# Disturbance of a floating storage node by its six neighbours

## Problem

In a model DRAM array, the contact pads below the stacked cell capacitors form a hexagonal arrangement in which each pad has six nearest neighbours. Each pad and the storage electrode above it form one node. The data are:

| Quantity | Symbol | Value |
|---|---|---|
| Capacitance from a node to the common plate | $C_s$ | 12 fF |
| Coupling capacitance between nearest nodes | $C_c$ | 0.02 fF |
| Potential swing of a driven neighbour | $V$ | 1.1 V |
| Permitted disturbance as a fraction of $V$ | $x$ | 1 % |

The central node floats: its access transistor is off and its charge is constant. The plate potential is fixed. Of the six neighbours, $m$ are driven upwards by $V$, and the other $6-m$ are held at fixed potentials. The capacitances do not depend on voltage, and all other couplings to the central node are set to zero.

1. Find the shift $\Delta$ of the central node for $m=1$, $3$ and $6$.
2. Find the upper bound on $C_c$ that keeps the worst case below $xV$, and decide whether the array meets it.
3. Find the lower bound on $C_s$ for the given $C_c$.

## Solution

### Result

The floating node moves by

$$\Delta=\frac{m\,C_c}{C_s+6C_c}\,V .$$

The worst case is $m=6$. For $0<x<1$ it stays below $xV$ if and only if

$$C_c<\frac{x\,C_s}{6(1-x)},\qquad\text{or equivalently}\qquad C_s>\frac{6(1-x)}{x}\,C_c .$$

For the given array, the worst-case shift is 10.89 mV against a limit of 11.00 mV. The array meets the requirement.

### Proof of the shift

Let $v$ be the potential of the central node, $P$ that of the plate and $u_j$ that of neighbour $j$. The charge on the central node is

$$Q=C_s(v-P)+\sum_{j=1}^{6}C_c(v-u_j).$$

Let the neighbours change by $\Delta u_j$ and the central node by $\Delta$. Since $Q$ and $P$ are constant, subtracting the charge before the change from the charge after it gives

$$0=C_s\Delta+\sum_{j=1}^{6}C_c(\Delta-\Delta u_j),$$

and therefore

$$\Delta=\frac{C_c}{C_s+6C_c}\sum_{j=1}^{6}\Delta u_j .$$

The initial potentials have cancelled, so for given changes $\Delta u_j$ the shift does not depend on them. All six couplings appear in the denominator, because a neighbour held at fixed potential also loads the node. With $m$ changes equal to $V$ and the others zero, the sum is $mV$, which proves the formula.

If each neighbour may swing by at most $V$ in either direction, the triangle inequality bounds $|\sum_j\Delta u_j|$ by six times $V$. The bound is reached when all six swing fully in the same direction, so $m=6$ is the worst case.

### Proof of the bounds

The requirement $\Delta<xV$ at $m=6$ reads

$$\frac{6C_c}{C_s+6C_c}<x .$$

The denominator is positive. Multiplying by it and collecting the terms in $C_c$ gives

$$6(1-x)\,C_c<x\,C_s .$$

Division by $6(1-x)>0$ gives the bound on $C_c$, and division by $x>0$ gives the bound on $C_s$. Each step can be reversed, so the conditions are necessary and sufficient.

### Numerical answers

**1. Shifts.** The total capacitance of the floating node is

$$C_s+6C_c=12.12\ \mathrm{fF}.$$

One driven neighbour gives

$$\Delta=\frac{0.02\ \mathrm{fF}}{12.12\ \mathrm{fF}}\times 1.1\ \mathrm{V}=1.815\ \mathrm{mV}.$$

The shift is proportional to $m$:

| Driven neighbours $m$ | Shift $\Delta$ | $\Delta/V$ |
|---|---|---|
| 1 | 1.815 mV | 0.165 % |
| 3 | 5.446 mV | 0.495 % |
| 6 | 10.89 mV | 0.990 % |

Charge conservation checks the last row. The plate capacitor takes up $C_s\Delta=$ 0.1307 fC, and the six couplings supply $6C_c(V-\Delta)=$ 0.1307 fC.

**2. Bound on the coupling.** With $x=$ 1 %,

$$\frac{x\,C_s}{6(1-x)}=0.0202\ \mathrm{fF}.$$

The given $C_c=$ 0.02 fF lies below this bound, so the requirement is met. The loading term $6C_c$ in the denominator decides the case: without it, the worst-case ratio would be $6C_c/C_s=$ 1.000 %, which equals the limit instead of lying below it.

The bound on the coupling is illustrated by plotting the worst-case ratio $\Delta/V$ for $m=6$ against $C_c$, with and without the loading term in the denominator, at fixed $C_s=$ 12 fF. With the term, the curve reaches the limit of 1 % only at $C_c=$ 0.0202 fF, to the right of the given coupling; without it, the curve meets the limit exactly at the given value.

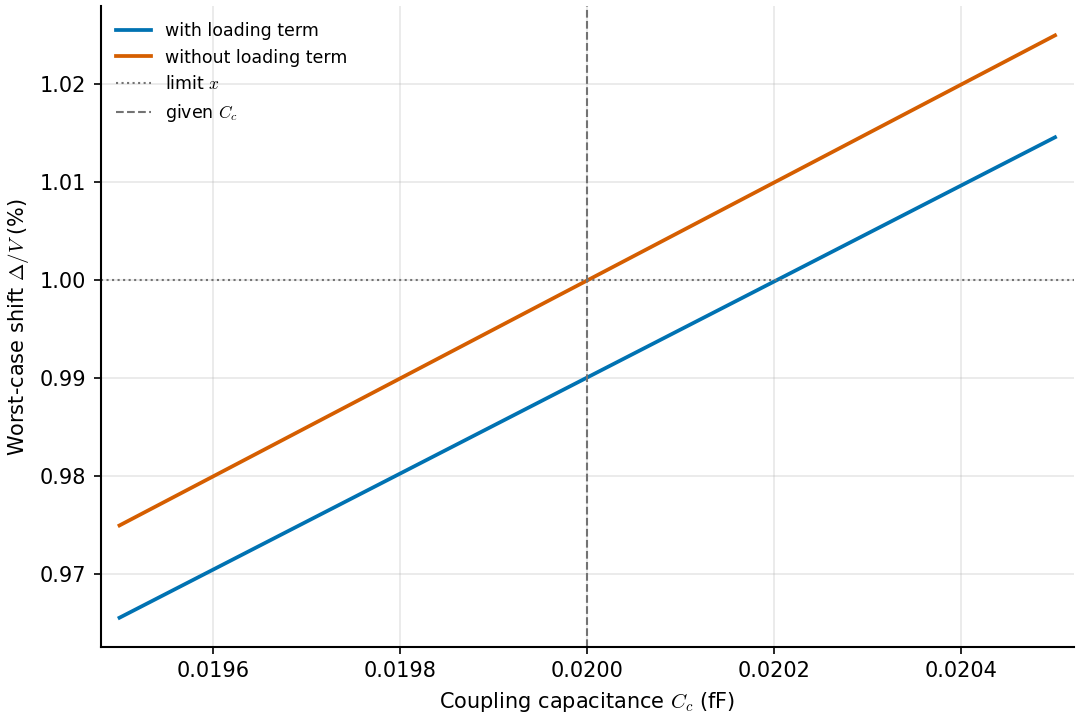

**3. Bound on the storage capacitance.** For the given coupling,

$$\frac{6(1-x)}{x}\,C_c=11.88\ \mathrm{fF}.$$

The storage capacitance must exceed this value. The given cell does so by 0.12 fF.